Hot hydrogen profile around a continuously heated source

PROBLEM

A plasma source sits at the centre of a spherical vessel filled with deuterium, D₂, as buffer gas. The source deposits a steady power P = 50 W in the gas, all of it inside the radius a = 3 cm. The vessel wall has radius R = 20 cm and is held at Tw = 300 K. The gas pressure in the heated state is p = 100 Pa, and the mass of a D₂ molecule is m = 4.028 amu.

The gas is described by a model with the thermal conductivity

k(T) = kw (T/Tw)^b,

where kw = 0.13 W m⁻¹ K⁻¹ and b = 0.7 are assumed parameters. The conductivity depends on temperature but not on pressure. For collisions between molecules the model uses hard spheres of assumed diameter d = 0.3 nm.

The following premises hold throughout. The temperature is steady and depends on the distance r from the centre alone. The gas is at rest, obeys the ideal gas law and remains molecular. Heat travels by conduction alone, and the gas touching the wall has the wall temperature.

(a) Derive T(r) for a ≤ r ≤ R and find the temperature at r = a. Compare it with the result for a constant conductivity kw.

(b) Tabulate temperature, conductivity and number density between the heated region and the wall. Find the radius at which the gas has cooled to 400 K.

(c) Find the temperature at the centre if the power is deposited uniformly over the volume of the sphere r < a.

(d) A debris particle flies radially from r = a to the wall. Find the mass of gas per unit area along its path, and the pressure that would restore the value for gas at the wall temperature and the original pressure.

(e) Find the power at which the temperature at r = a equals 600 K, and the relative change of that temperature per relative change of power at the original P.

(f) Compare the mean free path with the length over which the temperature varies, and find where their ratio is largest.

SOLUTION

(a) Temperature outside the heated region

Count the heat flux q as positive when it points outward. Fourier's law then reads

q(r) = −k(T) dT/dr.

No heat is released between a and R. In the steady state the same power P therefore crosses every sphere in this range:

4πr² q(r) = P, so −k(T) dT/dr = P/(4πr²).

The variables separate. Integration from r to the wall, with T(R) = Tw, gives

∫ k(T′) dT′ from Tw to T(r) = (P/4π) ∫ dr′/r′² from r to R = (P/4π)(1/r − 1/R).

For the power-law conductivity with b ≠ −1, the left side is

kw [T^(b+1) − Tw^(b+1)] / [(b+1) Tw^b].

Solving for the temperature yields

T(r)^(b+1) = Tw^(b+1) + (b+1) P Tw^b (1/r − 1/R)/(4π kw), a ≤ r ≤ R.

It is convenient to use the reduced temperature τ = T/Tw and the length

ℓ = (b+1) P/(4π kw Tw).

Division of the profile by Tw^(b+1) then gives

τ(r) = [1 + ℓ(1/r − 1/R)]^(1/(b+1)).

The unit of ℓ is W/(W m⁻¹ K⁻¹ · K) = m, so the bracket is a pure number. With the data,

ℓ = 1.7 × 50 W / (4π × 0.13 W m⁻¹ K⁻¹ × 300 K) = 0.173 m.

The geometric factor at the edge of the heated region is

1/a − 1/R = 28.3 m⁻¹.

The bracket at r = a is consequently

1 + 0.173 m × 28.3 m⁻¹ = 5.91.

Its power 1/(b+1) is τ(a) = 2.84, and hence

T(a) = 2.84 × 300 K = 853 K.

For a constant conductivity kw, the same integration gives

T₀(r) = Tw + P(1/r − 1/R)/(4π kw),

which at the edge equals 1170 K. The variable conductivity gives the lower temperature. This ordering holds for every b > 0 and P > 0: with y = T₀/Tw − 1 > 0, Bernoulli's inequality states

(1 + y)^(b+1) > 1 + (b+1)y = τ^(b+1),

so 1 + y > τ. The hot gas conducts better than gas at the wall temperature and needs a smaller gradient to carry the same power.

The wall radius enters through 1/R. As R increases at fixed a and Tw, T(a) rises towards the finite limit

Tw (1 + ℓ/a)^(1/(b+1)) = 925 K.

Moving the wall outward cannot raise the edge temperature beyond this value in the model.

(b) Profiles of temperature, conductivity and density

The gas is at rest and no body force acts on it, so its pressure is uniform. The ideal gas law gives the number density

n(r) = p/[kB T(r)],

with kB the Boltzmann constant. Evaluation of τ(r), followed by T = Tw τ and k = kw τ^b, gives these values:

r (cm) | T (K) | k (W m⁻¹ K⁻¹) | n (m⁻³)
3 | 853 | 0.270 | 8.49 × 10²¹
5 | 637 | 0.220 | 1.14 × 10²²
10 | 433 | 0.168 | 1.67 × 10²²
15 | 348 | 0.144 | 2.08 × 10²²
20 | 300 | 0.13 | 2.41 × 10²²

The density at the edge of the heated region is the fraction 1/τ(a) = 0.352 of the density at the wall.

To locate a given temperature, solve the profile for r:

1/r = 1/R + (τ^(b+1) − 1)/ℓ.

For T = 400 K the reduced temperature is τ = 1.33. The right side becomes

5 m⁻¹ + 3.64 m⁻¹ = 8.64 m⁻¹,

and the radius is r = 11.6 cm.

The temperature gradient follows from the flux without differentiating the profile:

|dT/dr| = P/[4πr² k(T)].

At r = a it is 164 K cm⁻¹, and at the wall it is 7.65 K cm⁻¹. Multiplication by k(T) and by the area 4πr² returns P = 50 W at both places, as energy conservation requires.

(c) Temperature at the centre

The result of part (a) requires that all the power be released inside a, but does not depend on its radial distribution there. The temperature at the centre does. For uniform deposition, the power released inside a smaller sphere is proportional to its volume:

P_in(r) = P r³/a³, 0 ≤ r ≤ a.

The steady energy balance for this sphere is

−4πr² k(T) dT/dr = P r³/a³,

or

−k(T) dT/dr = P r/(4πa³).

Integration from r to a gives

∫ k(T′) dT′ from T(a) to T(r) = P(a² − r²)/(8πa³).

Inserting the power law and multiplying by (b+1)/(kw Tw) gives

τ(r)^(b+1) = τ(a)^(b+1) + (ℓ/2a)(1 − r²/a²), 0 ≤ r ≤ a.

At r = a this joins the outer profile in temperature. The flux is also continuous, because both expressions for q equal P/(4πa²) there. At the centre,

ℓ/(2a) = 0.173 m / (2 × 0.0300 m) = 2.89,

τ(0)^(b+1) = 5.91 + 2.89 = 8.80.

Hence τ(0) = 3.60 and

T(0) = 3.60 × 300 K = 1080 K.

The centre is hotter than the edge by 225 K.

From a common wall temperature the two curves draw apart towards the centre, where constant conductivity gives the much hotter gas. They show T(r) across the whole vessel for b = 0.7 and for constant conductivity (b = 0), both with uniform deposition of P = 50 W inside a = 3 cm, R = 20 cm, Tw = 300 K and kw = 0.13 W m⁻¹ K⁻¹.

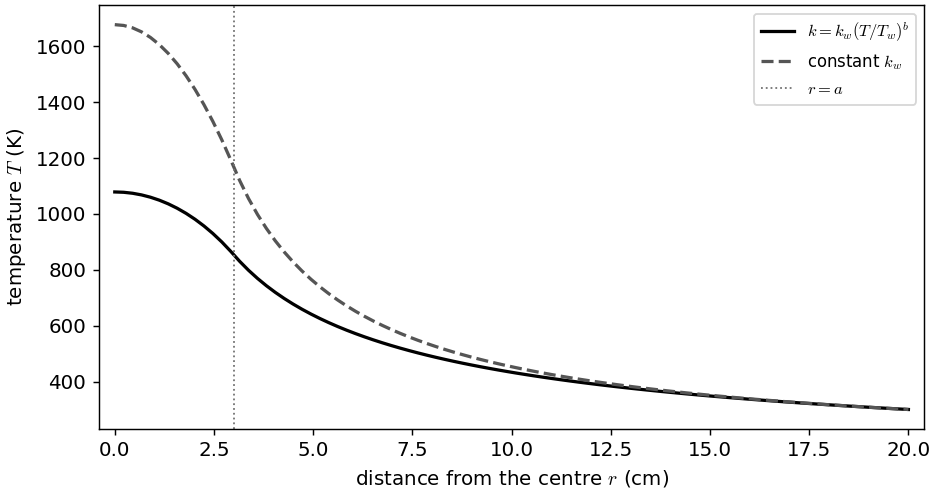

(d) Gas along the path of a debris particle

The mass of gas per unit area between the heated region and the wall is

Σ = m ∫ n(r) dr from a to R = (m p/kB) ∫ dr/T(r) from a to R.

If the gas had the wall temperature everywhere at the same pressure, this would be

Σw = m p (R − a)/(kB Tw).

Here m = 6.69 × 10⁻²⁷ kg and R − a = 0.170 m. With these values,

Σw = 2.75 × 10⁻⁵ kg m⁻².

The ratio of the two masses is the path average of Tw/T:

f = Σ/Σw = [1/(R − a)] ∫ dr/τ(r) from a to R.

With x = r/R, the integral to be evaluated is

f = [1/(1 − a/R)] ∫ [1 + (ℓ/R)(1/x − 1)]^(−1/(b+1)) dx from a/R to 1.

Numerical integration gives f = 0.725. The heated gas therefore supplies

Σ = 0.725 × 2.75 × 10⁻⁵ kg m⁻² = 1.99 × 10⁻⁵ kg m⁻².

A second form of the integral checks this value. Differentiation of 1/r = 1/R + (τ^(b+1) − 1)/ℓ gives

dr = −(b+1) r² τ^b dτ/ℓ.

With the integration limits reversed to absorb the minus sign,

f = [(b+1)/(ℓ(R − a))] ∫ r(τ)² τ^(b−1) dτ from 1 to τ(a).

Its numerical value is again 0.725.

The conductivity of the model does not depend on pressure. At fixed P, Tw, a and R, the temperature profile and f consequently stay the same when p changes, while Σ is proportional to p. To make Σ equal to the original Σw, the pressure must be raised to

p′ = p/f = 100 Pa / 0.725 = 138 Pa.

This restores the gas mass along the whole path, but not the original uniform density. The gas remains thinner near the source than near the wall.

(e) Power for a chosen edge temperature

Let the required edge temperature be T* and set τ* = T*/Tw. Solving the outer profile at r = a for the power gives

P* = 4π kw Tw (τ*^(b+1) − 1) / [(b+1)(1/a − 1/R)].

The units are (W m⁻¹ K⁻¹)(K)/(m⁻¹) = W. For T* = 600 K, τ* = 2 and

τ*^(b+1) − 1 = 2.25.

The prefactor is

4π kw Tw/[(b+1)(1/a − 1/R)] = 10.2 W.

Their product is

P* = 10.2 W × 2.25 = 22.9 W.

This is smaller than the original power of 50 W.

For the response to a small power change, write the edge condition as

τ(a)^(b+1) − 1 = C, with C = ℓ(1/a − 1/R).

At fixed wall temperature, conductivity law and radii, C is proportional to P. Differentiation with respect to ln P gives

(b+1) τ(a)^(b+1) d ln T(a)/d ln P = C = τ(a)^(b+1) − 1,

and therefore

S = d ln T(a)/d ln P = [1 − τ(a)^(−(b+1))]/(b+1) = 0.489.

To first order, a one percent increase of power raises T(a) by 0.489 percent. Since C contains P and kw only as P/kw, a one percent increase of the assumed kw lowers T(a) by the same percentage to first order.

(f) Mean free path and temperature length

For hard spheres the mean free path is

λ = kB T/(√2 π d² p).

Define the temperature length as L = T/|dT/dr|. Fourier's law gives L = kT/q, and the explicit factor T cancels from the ratio:

λ/L = kB q/(√2 π d² p k).

The ratio is largest where q/k is largest. For the uniform deposition of part (c), q increases as r from the centre to a. Over the same interval T falls, and k falls with it because b > 0. Thus q/k increases up to r = a.

Outside a, q/k is proportional to 1/(r² τ^b). Differentiation of the outer profile gives

−d ln τ/d ln r = [1/(b+1)] (ℓ/r)/(1 − ℓ/R + ℓ/r).

Here ℓ = 0.173 m is smaller than R = 0.200 m, so the last fraction is less than 1. It follows that

d ln(r² τ^b)/d ln r > 2 − b/(b+1) > 1.

Thus q/k decreases outward from a. The largest value of λ/L occurs at the edge of the heated region. There

λ = 0.295 mm and L = 52.2 mm,

so λ/L = 0.00565. Throughout the gas, the mean free path of the model is less than one hundredth of the temperature length.

RESULTS

(a) T(a) = 853 K, compared with 1170 K for constant conductivity.

(b) The gas reaches 400 K at r = 11.6 cm.

(c) T(0) = 1080 K for uniform deposition inside a.

(d) Σ = 1.99 × 10⁻⁵ kg m⁻²; the compensating pressure is 138 Pa.

(e) P* = 22.9 W for an edge at 600 K, and S = 0.489 at the original power.

(f) The largest ratio λ/L is 0.00565, at r = a.

These values belong to the model gas with the assumed kw, b and d.